# Bias ramp for constant ion energy on an insulating substrate

## Statement

A c-plane sapphire wafer carrying a c-oriented AlN film lies on a biased electrode and faces a nitrogen plasma. During a bias pulse a positive ion current density $J$ charges the film surface. Let $C_d$ be the capacitance per area between this surface and the electrode. The sheath voltage, and with it the ion energy, stays constant if the electrode potential $V$ falls at the rate

$$\frac{dV}{dt}=-\frac{J}{C_d}.$$

If the electrode falls at another constant rate $r=-dV/dt$ for a time $T$, the ion energy changes by

$$\Delta E = e\left(r-\frac{J}{C_d}\right)T ,\qquad C_s\ll C_d ,$$

where $C_s$ is the differential capacitance of the sheath per area. A flat bias has $r=0$, so the energy drifts downwards by $eJT/C_d$.

For layers of thickness $d_i$ and relative permittivity $\varepsilon_i$ in series,

$$\frac{1}{C_d}=\sum_i\frac{d_i}{\varepsilon_0\varepsilon_i}.$$

**Conventions.** The plasma potential is constant and set to zero. The surface potential is $-U$ with sheath voltage $U>0$. $J$ is positive towards the surface, and $e$ is the elementary charge.

**Premises.**

- The geometry is one-dimensional, and the layers are linear dielectrics that neither conduct nor change thickness during a pulse.
- $J$ is constant during a pulse and independent of the bias. Plasma electrons do not reach the surface during the pulse, and secondary electron emission is left out.
- Ions are singly charged, enter the sheath with zero kinetic energy and cross it without collisions. The sheath follows $U$ quasi-statically, so the impact energy is $E=eU$.
- Each pulse starts from the same sheath voltage $U_0$.

## Base case

The wafer is 0.43 mm thick and the film 50 nm. The static permittivities along the c axis are 11.614 for sapphire (compiled value, Stokey 2021) and 9.21 for AlN (compiled value, Feneberg 2013); the film is given the bulk value. The ion current density is an assumed 1 A/m². The pulse lasts 4 × 10⁻⁶ s and starts at $U_0$ = 100 V. The ions are N₂⁺ with mass 28 amu.

These inputs give

- $C_d$ = 2.39 × 10⁻⁷ F/m²,
- a required ramp $dV/dt$ = −4.18 × 10⁶ V/s,
- an electrode excursion of −16.7 V over the pulse,
- an energy drift of −16.7 eV if the bias is flat instead.

Since $J$ is assumed, these rates and drifts belong to the model.

## Question

The ramp has been set for the base case. One condition is then changed, with all others held:

- **A.** The wafer is 0.65 mm thick.
- **B.** The AlN film has grown to 100 nm.
- **C.** A uniform evacuated gap of 0.02 mm opens between wafer and electrode.
- **D.** The ion current density falls to an assumed 0.5 A/m².
- **E.** The pulse starts at a sheath voltage of 150 V.
- **F.** The pulse lasts 8 × 10⁻⁶ s.

In which direction does the required ramp change, and by how much? What happens to the ion energy if the old ramp is kept?

## Answer by reasoning

The ramp replaces the voltage that the arriving charge builds up across the dielectric. A change therefore matters to the ramp rate if it alters the charge per time or the voltage per charge.

**A: steeper ramp.** More sapphire means more voltage for the same charge. The old ramp is too slow, so the ion energy falls during the pulse.

**B: slightly steeper ramp.** The film also adds series thickness, but its increase is measured in nanometres, while the wafer is measured in fractions of a millimetre. The sign is that of A and the size is far smaller.

**C: steeper ramp.** What counts is $d_i/\varepsilon_i$. With permittivity 1, the gap acts like a sapphire layer $\varepsilon_{\text{sapphire}}$ times as thick, which is 0.232 mm. This exceeds the 0.220 mm of sapphire added in A. The thin gap thus has the larger effect.

**D: gentler ramp.** Halving the current halves the charging rate and the required ramp. The old ramp now pulls the electrode down faster than the charge can compensate, and the ion energy rises.

**E: same ramp.** Neither $J$ nor $C_d$ contains the starting sheath voltage. The energy is higher from the start and stays constant under the old ramp. With a flat bias the absolute drift is the same in the limit $C_s\ll C_d$, so its fraction of the starting energy is smaller.

**F: same ramp rate.** The ramp has to continue for longer, and its total excursion doubles. With a flat bias the drift doubles too.

## Answer by calculation

With primes for the changed values, the required ramp is $-J'/C_d'$. Keeping the old rate $r_0=J/C_d$ gives

$$\Delta E_{\text{kept}}=e\left(r_0-\frac{J'}{C_d'}\right)T',\qquad
\Delta E_{\text{flat}}=-\,e\,\frac{J'}{C_d'}\,T' .$$

| Case | Required $dV/dt$ (V/s) | $\Delta E_{\text{flat}}$ (eV) | $\Delta E_{\text{kept}}$ (eV) |
|---|---|---|---|
| Base | −4.18 × 10⁶ | −16.7 | 0 |
| A, thicker wafer | −6.32 × 10⁶ | −25.3 | −8.56 |
| B, thicker film | −4.18 × 10⁶ | −16.7 | −0.00245 |
| C, gap | −6.44 × 10⁶ | −25.8 | −9.04 |
| D, lower current | −2.09 × 10⁶ | −8.36 | +8.36 |
| E, higher $U_0$ | −4.18 × 10⁶ | −16.7 | 0 |
| F, longer pulse | −4.18 × 10⁶ | −33.5 | 0 |

The ramp must become steeper by 51.2 percent in A, 0.0147 percent in B and 54.0 percent in C. In E the flat-bias drift is 11.2 percent of the starting energy, compared with 16.7 percent in the base case.

The lines for the base case and F cross zero at the same ramp rate, while A crosses at a higher rate and D at a lower one. Plotted is $\Delta E$ over the pulse against the constant rate $r$ for $C_s\ll C_d$; apart from the change named on each line, the wafer is 0.43 mm thick, the film 50 nm, the current density 1 A/m² and the pulse length 4 × 10⁻⁶ s. The values at $r=0$ are the flat-bias drifts, and those at $r_0$ are the changes under the old ramp.

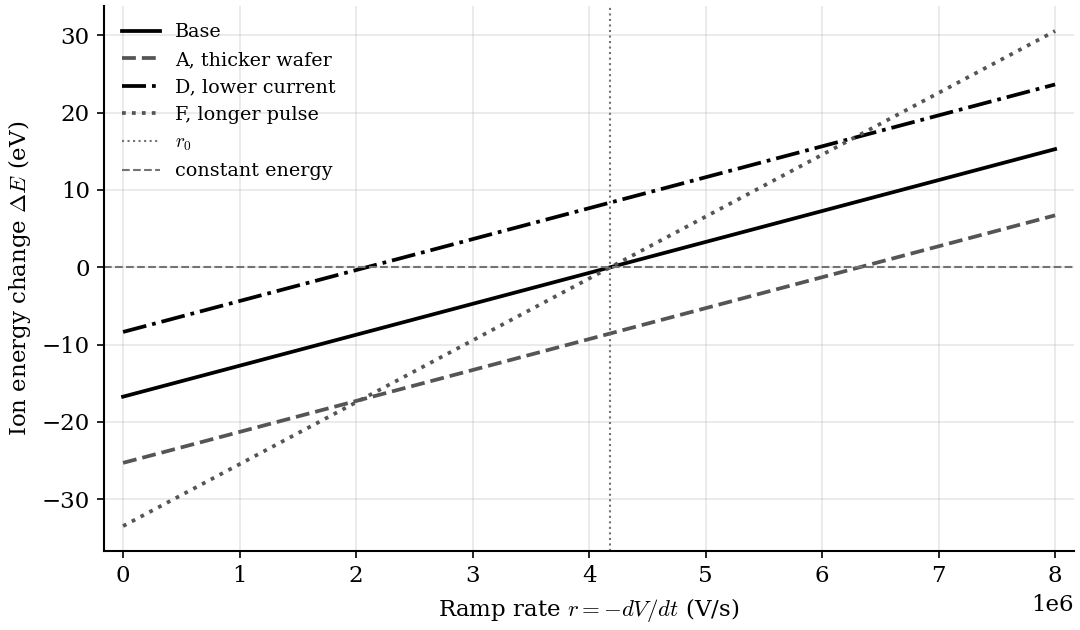

The changes in A, B and C follow from one expression. An added layer of thickness $\delta$ and permittivity $\varepsilon$ raises the required rate by

$$\delta r=\frac{J\,\delta}{\varepsilon_0\varepsilon}.$$

It contains neither the thickness nor the permittivity of the layers already present.

## Proof of the ramp law

Let $x$ point from the electrode to the plasma. In the stack the displacement $D$ is the same in every layer, apart from constant offsets due to fixed interface charge and fixed polarisation. Adding the voltage drops $d_iD/(\varepsilon_0\varepsilon_i)$ gives the series formula for $C_d$. Just below the surface,

$$D_{\text{below}}=C_d\,(V+U)+D_0 ,$$

since the electrode is at $V$ and the surface at $-U$. The constant $D_0$ collects the offsets.

Above the surface the potential rises towards the plasma, so the field points to the surface. Write $D_{\text{above}}=-Q_s(U)$, where $Q_s>0$ is the positive space charge of the sheath per area. Gauss's law gives the deposited surface charge density

$$\sigma=D_{\text{above}}-D_{\text{below}}=-Q_s(U)-C_d\,(V+U)-D_0 .$$

Charge conservation requires $d\sigma/dt=J$. With $C_s=dQ_s/dU$,

$$(C_d+C_s)\frac{dU}{dt}=-J-C_d\frac{dV}{dt}.$$

Setting $dU/dt=0$ yields $dV/dt=-J/C_d$. The sheath capacitance has dropped out, so under the stated premises the ramp law needs no condition on its size.

For a constant rate $r=-dV/dt$ the same equation becomes

$$\frac{dU}{dt}=\frac{r-J/C_d}{1+C_s/C_d}.$$

For $C_s\ll C_d$ the denominator tends to 1. Integration over $T$ and multiplication by $e$ then give the stated $\Delta E$.

## Proof that the sheath correction is small here

For ions of mass $M$, let $w(x')$ be the potential drop from the sheath edge to a depth $x'$. Energy conservation gives the ion speed $\sqrt{2ew/M}$. The ion charge density is $J$ divided by this speed, and with no electrons in the sheath Poisson's equation reads

$$\frac{d^2w}{dx'^2}=\frac{J}{\varepsilon_0}\sqrt{\frac{M}{2ew}} .$$

With $w=0$ and $dw/dx'=0$ at the edge, the solution is

$$w=U\left(\frac{x'}{s}\right)^{4/3},\qquad
s^2=\frac{4\varepsilon_0}{9J}\sqrt{\frac{2e}{M}}\;U^{3/2},$$

where $s$ is the sheath thickness. The field at the surface is $4U/(3s)$, hence $Q_s=4\varepsilon_0U/(3s)$. At fixed $J$, $s\propto U^{3/4}$ and $Q_s\propto U^{1/4}$, so

$$C_s=\frac{dQ_s}{dU}=\frac{Q_s}{4U}=\frac{\varepsilon_0}{3s}.$$

At the start of the base pulse $s$ = 3.21 mm and $C_s/C_d$ = 0.00384.

A bound for the whole table follows from its least favourable values. $C_s$ grows as $U$ falls and as $J$ rises. The lowest sheath voltage in the table is reached in case F with flat bias, the largest current is that of the base case, and the smallest $C_d$ belongs to case C. Combining all three gives $C_s/C_d$ = 0.00803. Leaving out $C_s$ therefore changes each tabulated drift by less than one percent.

The finite charge balance provides a check without linearisation. For a flat bias,

$$C_d\,(U_0-U)+Q_s(U_0)-Q_s(U)=JT .$$

Solved numerically for the base case, it gives an energy drift of −16.66 eV. The formula without $C_s$ gives −16.73 eV.

The quasi-static premise can be compared with the ion transit time. As the speed varies as $(x'/s)^{2/3}$, the transit time is

$$\tau=\int_0^s\frac{dx'}{v_0\,(x'/s)^{2/3}}=\frac{3s}{v_0},\qquad v_0=\sqrt{\frac{2eU_0}{M}} .$$

In the base case $\tau$ = 3.67 × 10⁻⁷ s, less than a tenth of the pulse. During one transit a flat bias lets the sheath voltage change by 1.54 V, compared with the starting value of 100 V. Under the matched ramp this change is zero.